EDGE COOLING OF A BOWED WAFER ON A HOT SUSCEPTOR

PROBLEM

A model silicon wafer of diameter 100 mm lies in hydrogen on a flat susceptor of uniform temperature. Heat enters its lower face through a thin hydrogen gap and leaves its upper face by radiation. The centre of the upper face is at 1100 °C. The heat flow bends the wafer, the gap widens towards the rim, and the rim cools.

Given:
• wafer radius R = 50 mm
• wafer thickness t = 0.5 mm
• temperature at the centre of the upper face T_c = 1373.15 K

Assumed parameters of the model, taken as constant over the temperatures that occur:
• wafer expansivity α = 4.5 × 10⁻⁶ 1/K
• wafer thermal conductivity K = 25 W/(m K)
• hydrogen thermal conductivity K_g = 0.5 W/(m K)
• emissivity of the upper face ε = 0.7
• gap at the point of closest approach g₀ = 20 µm
• activation energy of the growth reaction E = 1.6 eV

Find:
(a) the heat flux and the temperature difference through the wafer;
(b) the curvature and the lift of the edge;
(c) the edge cooling at uniform flux, and the susceptor temperature;
(d) the change in the edge cooling when the radiated flux follows the local temperature;
(e) the resulting difference in growth rate;
(f) the susceptor dish that removes the edge cooling, and its effect at 1000 °C.

Conventions. The height z is measured upwards from the mid-plane of the wafer, and r from its axis. The flux q is positive upwards. The edge cooling Δ is the centre temperature minus the edge temperature, so a positive Δ means a colder edge.

Premises
1. The wafer is free: no clamp, weight, pressure difference or film stress bends it. It is flat at uniform temperature.
2. It expands equally in all directions, and linear elasticity for small displacements holds.
3. Heat flows vertically at each radius. Conduction along the wafer is left out.
4. Heat crosses the gap by conduction in the gas alone, without a temperature jump at either surface.
5. The upper face loses heat by radiation alone, and the surroundings send none back.
6. In (a) to (c) and (e) the flux has the same value q at every radius. Part (d) replaces this premise.

RESULT

At uniform flux the wafer takes the curvature

κ = αq/K,

with the edge upwards. The edge lifts relative to the centre by

δ = ½ αqR²/K,

whatever the thickness of the wafer. On a flat susceptor the edge is colder than the centre by

Δ = qδ/K_g = ½ αq²R²/(K K_g).

For the model wafer:
• flux q = 141 kW/m²
• edge lift δ = 31.8 µm
• edge cooling Δ = 8.96 K at uniform flux
• edge cooling Δ′ = 8.53 K when the radiated flux follows the local temperature

SOLUTION

(a) Flux and temperature difference through the wafer

The upper face radiates, so the Stefan–Boltzmann law gives the flux at the centre:

q = εσT_c⁴
= 0.7 × 5.670 × 10⁻⁸ W/(m² K⁴) × (1373.15 K)⁴
= 141 kW/m².

Inside the wafer, Fourier's law for a steady upward flux reads q = −K dT/dz. The temperature therefore falls linearly with height:

T(z) = T_m − qz/K,

where T_m is the mid-plane temperature. The lower face is hotter than the upper face by

qt/K = (1.41 × 10⁵ W/m² × 5.00 × 10⁻⁴ m) / (25 W/(m K)) = 2.82 K.

(b) Curvature and lift

Relative to the mid-plane, the free thermal strain at height z is −αqz/K in every direction. Elastic stress appears if the material cannot take this strain. Here it can, because the following displacements produce it:

u_r = −(αq/K) r z,
u_z = (αq/K)(r² − z²)/2.

Their strains are

radial: ∂u_r/∂r = −αqz/K,
circumferential: u_r/r = −αqz/K,
vertical: ∂u_z/∂z = −αqz/K,
shear: ½(∂u_r/∂z + ∂u_z/∂r) = ½(−αqr/K + αqr/K) = 0.

The total strain equals the thermal strain everywhere. The elastic strain is therefore zero, the stress is zero, and the free surfaces carry no force, as premise 1 requires. Linear elasticity has one solution for given loads and temperatures, apart from a rigid motion, so this is the shape of the wafer. No stiffness enters it.

At fixed z the height varies with radius as

u_z(r) − u_z(0) = ½ αqr²/K.

The second derivative with respect to r is the curvature κ = αq/K. It is positive, so the edge rises. This agrees with the hotter lower face, which is the longer one.

The thickness cancels for a simple reason. The curvature is the difference in thermal strain between the faces divided by their distance. The difference in strain is αqt/K, and division by t leaves αq/K. A wafer twice as thick has twice the temperature difference between its faces and the same curvature at the same flux.

With the data,

κ = (4.5 × 10⁻⁶ 1/K × 1.41 × 10⁵ W/m²) / (25 W/(m K)) = 0.0254 1/m,

which is a radius of curvature of 39.4 m. The lift of the edge is

δ = κR²/2 = ½ × 0.0254 1/m × (0.0500 m)² = 31.8 µm.

The edge cooling found below makes the wafer temperature vary with r as well. That variation is the same at every height, so it is symmetric about the mid-plane. In linear elasticity a symmetric temperature field leaves the mid-plane flat. It therefore adds nothing to the lift of the mid-plane, which is the lift used for the gap.

(c) Edge cooling and susceptor temperature

The wafer comes closest to the flat susceptor at its centre, where the gap is g₀. At radius r the gap is

g(r) = g₀ + ½ αqr²/K.

Conduction through a gas layer of thickness g needs the temperature difference qg/K_g. With T_s for the susceptor temperature, the upper face of the wafer is at

T(r) = T_s − q g(r)/K_g − qt/K.

The last term is the same at every radius and cancels from the difference between centre and edge. So does the part of the gap that belongs to g₀:

Δ = T(0) − T(R) = q[g(R) − g(0)]/K_g = qδ/K_g = ½ αq²R²/(K K_g).

One factor q comes from the bending and the other from the conduction through the added gap. Numerically,

Δ = (1.41 × 10⁵ W/m² × 3.18 × 10⁻⁵ m) / (0.5 W/(m K)) = 8.96 K.

The temperature profile is a parabola, T(r) = T_c − Δr²/R². The mean of r²/R² over the wafer area is

(1/πR²) ∫₀ᴿ (r²/R²) 2πr dr = ½,

so the area mean of the temperature lies Δ/2 = 4.48 K below the centre.

The susceptor temperature follows from the centre, where the gap is g₀:

T_s = T_c + q(g₀/K_g + t/K)
= 1373.15 K + 5.64 K + 2.82 K
= 1381.62 K.

The first added term is the difference across the gas and the second is the difference across the wafer.

When the centre temperature is changed and the material parameters are held fixed, q varies as T_c⁴. The edge cooling, which contains q², then varies as T_c⁸.

(d) Radiated flux that follows the local temperature

A colder edge radiates less. Less heat then crosses the gap there, and the temperature difference across the gap shrinks. To find the size of this effect, keep the lift δ and the susceptor temperature T_s from above and let each radius radiate εσT⁴ at its own temperature T.

Write ρ_c and ρ_e for the thermal resistance, per unit area, between the susceptor and the upper face at centre and edge:

ρ_c = g₀/K_g + t/K,
ρ_e = (g₀ + δ)/K_g + t/K.

The heat balances are

centre: T_s − T_c = ρ_c εσT_c⁴,
edge: T_s − T_e = ρ_e εσT_e⁴.

Let Δ′ = T_c − T_e. To first order in Δ′ the edge radiates

εσT_e⁴ = q − hΔ′, with h = 4εσT_c³ = 4q/T_c.

Subtracting the centre balance from the edge balance gives

Δ′ = ρ_e(q − hΔ′) − ρ_c q = qδ/K_g − ρ_e hΔ′,

because ρ_e − ρ_c = δ/K_g. Hence

Δ′ = Δ/(1 + hρ_e).

The uniform-flux formula is thus the leading term for small hρ_e. Here

h = 411 W/(m² K),
ρ_e = 1.24 × 10⁻⁴ m² K/W,
hρ_e = 0.0508,

and so

Δ′ = 8.96 K / (1 + 0.0508) = 8.53 K.

Solving the edge balance with its full fourth power gives 8.53 K.

(e) Growth rate

Let the growth rate of the model reaction be proportional to exp(−E/(k_B T)), with the same prefactor at centre and edge. Take the uniform-flux result, T_e = T_c − Δ = 1364.19 K. Since

1/T_e − 1/T_c = Δ/(T_c T_e),

the ratio of the rates is

rate(edge)/rate(centre) = exp[−EΔ/(k_B T_c T_e)] = 0.9150.

The layer grows more slowly at the edge than at the centre by 8.50 percent.

(f) A dished susceptor

Let the susceptor surface be a shallow dish that rises from its centre as κ_p r²/2, and let its surface temperature remain uniform. The difference in gap between edge and centre is then (αq/K − κ_p)R²/2. The argument of part (c) gives

Δ = ½ (qR²/K_g) (αq/K − κ_p).

The edge cooling vanishes for κ_p = αq/K. The dish then has the shape of the bent wafer. Its depth from rim to centre is δ = 31.8 µm, and its radius of curvature is K/(αq) = 39.4 m. The gap is g₀ at every radius, so a uniform wafer temperature satisfies the heat balance of part (d) everywhere. The uniform flux then follows from the balance and need not be assumed.

The dish fits one flux. Suppose that the same dish is used with the centre of the upper face at 1000 °C, which is T₂ = 1273.15 K, and with the same material parameters. At uniform flux,

q₂ = εσT₂⁴ = 104 kW/m².

The wafer now has the curvature αq₂/K = 0.0188 1/m, which is smaller than that of the dish. It comes closest to the susceptor at the rim, where the gap is g₀, and the wider gap lies at the centre. The formula for Δ contains the difference of the gaps alone and still holds:

Δ₂ = ½ (q₂R²/K_g) (αq₂/K − αq/K) = −1.73 K.

The negative sign means that the edge is hotter than the centre, by 1.73 K.

How does the edge cooling depend on the centre temperature on a flat susceptor and on the dish made for 1100 °C? The plot shows Δ at uniform flux for both, with the wafer radius R = 50 mm, the material parameters and the shape of the dish held fixed. On the flat susceptor the edge is always colder and Δ rises ever more steeply, while on the dish Δ passes through zero at 1100 °C and the edge at lower temperatures is hotter than the centre, by at most 2.24 K.

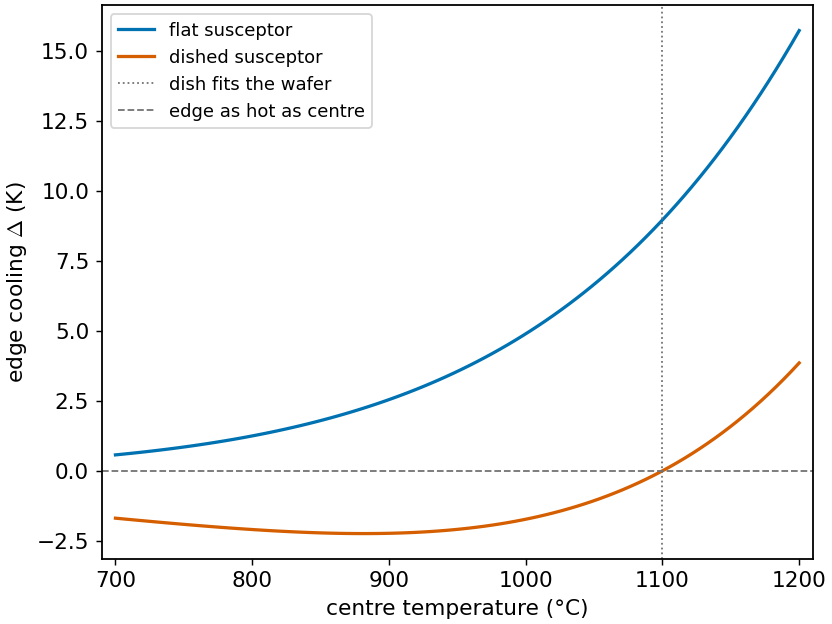

ANSWERS

(a) q = 141 kW/m²; the lower face is 2.82 K hotter than the upper face.
(b) κ = 0.0254 1/m; δ = 31.8 µm, edge upwards.
(c) Δ = 8.96 K; T_s = 1381.62 K.
(d) Δ′ = 8.53 K.
(e) The growth rate at the edge is 8.50 percent lower.
(f) A dish 31.8 µm deep removes the edge cooling; at 1000 °C the same dish leaves the edge 1.73 K hotter than the centre.

These values belong to the model with its assumed parameters and to the six premises, with the flux premise replaced in (d).